Residual source error after two-strobe sensing

Dear colleague,

Two calibration patterns and one two-strobe read are enough to infer the source resistance and the source transconductance of an all-bit-line NAND page, and with them a ceiling on the source bounce left in the second strobe. Here is the problem, then its solution with the errors carried through.

THE MODEL

All cell currents of the page return through one shared resistance R. The source bounce V is R times their sum, and every strobe is taken in the steady state. Gate and bit-line voltages are fixed relative to ground. A strongly conducting cell carries

I(V) = I₀ − gV for V between 0 and the first-strobe bounce V₁.

Here g is positive and is the size of the slope dI/dV. Any other cell has a current that is never negative, never rises with V, and falls with a slope no larger than g in size. An off cell carries no current. A cell whose current exceeds Itrip in the first strobe is locked out and carries nothing in the second.

THE DATA

The readings are made up for this exercise and rounded as instrument readings are. The page has 128000 cells.

Dense pattern: 60 percent of the cells conduct strongly, the rest are off. This makes A = 76800 conducting cells. The bounce is U = 178.9 mV and the total source current is J = 11.93 mA.

Sparse pattern: 15 percent conduct strongly, the rest are off. This makes B = 19200 conducting cells. The bounce is W = 53.7 mV.

Two-strobe read: 60 percent conduct strongly, M₂ = 3200 cells are at an intermediate level, the rest are off. The trip current is Itrip = 60 nA. The first strobe gives V₁ = 180.2 mV and locks out the strong cells alone. The second gives V₂ = 3.8 mV.

Rounding leaves each voltage uncertain by at most ε = 0.05 mV and the current J by at most η = 0.005 mA. The cell counts and Itrip are taken as exact.

Find R, g and I₀, the ceiling on V₂, and the error of each.

THE PARAMETERS

The dense pattern gives the resistance at once:

R = U/J = 15.00 Ω.

Define the pure number κ = Rg. Dividing each pattern's bounce by its number of conducting cells gives

U/A = RI₀ − κU
W/B = RI₀ − κW.

Subtracting the first line from the second removes I₀:

κ = (W/B − U/A)/(U − W) = 3.73 × 10⁻⁶.

The current reading J has dropped out, so κ rests on voltages and counts. The other two parameters follow:

g = κ/R = 249 nA/V
I₀ = J/A + gU = J(1/A + κ) = 199.9 nA.

At the bounce V₁ a strong cell then carries 155 nA. This is above Itrip, in agreement with the lockout.

THE CEILING

Take a cell that survives the first strobe. Its current at V₁ is at most Itrip. Lowering the bounce from V₁ to zero raises the current by at most gV₁, because g bounds the slope. At zero bounce the cell therefore carries at most Itrip + gV₁.

In the second strobe the bounce is V₂ ≥ 0, and no cell carries more there than at zero bounce. Off cells add nothing, so the sum runs over the M₂ intermediate cells:

V₂ ≤ L, with L = M₂R(Itrip + gV₁) = M₂(Itrip U/J + κV₁).

The data give L = 5.03 mV, and the reading V₂ lies below it.

The term gV₁ is needed. Without it the expression would be M₂R Itrip = 2.88 mV, which the reading V₂ exceeds by more than rounding allows. The same comparison says that the mean current of the intermediate cells in the second strobe, V₂/(M₂R) = 79.2 nA, is above Itrip. At least one of them therefore trips in the second strobe after being missed in the first.

The mean current of the intermediate cells in the second strobe lies above Itrip but below the most that a survivor of the first strobe can carry at that bounce. The plot shows this mean as a point, together with the currents of a strong cell and of a limiting survivor, which carries exactly Itrip at V₁ and has slope −g, against the source bounce from zero to V₁. Here g = 249 nA/V and Itrip = 60 nA are held fixed; the strong cell stays above Itrip throughout, while the limiting survivor comes down to it only at V₁.

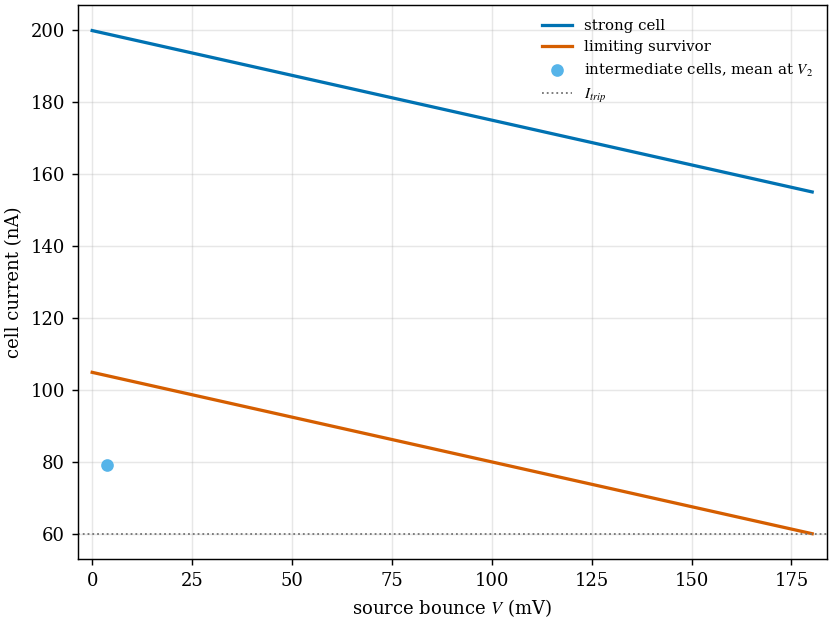

A limiting case shows how close V₂ can come to L. Let all M₂ cells carry exactly Itrip at V₁ and have slope −g. Then V₂ = M₂R(Itrip + gV₁ − gV₂), so V₂ = L/(1 + κM₂) = 4.97 mV.

HOW THE ERRORS CARRY THROUGH

Write δ for a small change of a reading, and let D = 1/B − 1/A, which is positive. Differentiating κ(U − W) = W/B − U/A gives

(U − W) δκ = (1/B + κ) δW − (1/A + κ) δU.

Inserting κ turns the two brackets into UD/(U − W) and WD/(U − W). Hence

δκ = D(U δW − W δU)/(U − W)².

The worst case has δW = ε and δU = −ε, or both signs reversed. To first order the largest errors are

|δκ| = D(U + W)ε/(U − W)² = 2.9 × 10⁻⁸
|δR| = R(ε/U + η/J) = 0.010 Ω
|δg| = g(|δκ|/κ + ε/U + η/J) = 2.1 nA/V
|δI₀| = (1/A + κ)η + J|δκ| = 0.43 nA.

The formula for |δg| adds its terms without cancellation, because a lower U raises κ and lowers R, and both changes raise g.

For the ceiling, differentiate L = M₂(Itrip U/J + κV₁) and insert δκ:

δL = M₂{[Itrip/J − V₁DW/(U − W)²] δU + [V₁DU/(U − W)²] δW − (Itrip U/J²) δJ + κ δV₁}.

The reading U enters twice, through R and through κ, with opposite signs. For these data the κ part is the larger, so the coefficient of δU is negative. The largest contributions to |δL| are

from U: 3.1 µV
from W: 13 µV
from J: 1.2 µV
from V₁: 0.60 µV.

Their sum is 18 µV. The sparse-pattern bounce W contributes more than the other three together, so W is the reading to refine first.

The signs of the four coefficients hold throughout the rounding intervals. The extreme values of L therefore lie at corners of those intervals, and no linearisation is needed to find them. The upper corner has U and J at their lowest and W and V₁ at their highest; the lower corner has the reverse. This gives

5.014 mV ≤ L ≤ 5.050 mV.

The reading V₂, with its own rounding included, stays below the lower end.

WHAT REMAINS OF THE SOURCE ERROR

In the first strobe the bounce lowers a cell's current by up to gV₁ = 44.9 nA. In the second strobe the loss is at most gV₂, and hence at most

gL = 1.25 nA.

An intermediate cell can still be read on the wrong side of Itrip in the second strobe only if its zero-bounce current lies above Itrip by no more than this amount. A cell with zero-bounce current at or below Itrip cannot exceed Itrip in either strobe, since the bounce never raises a current.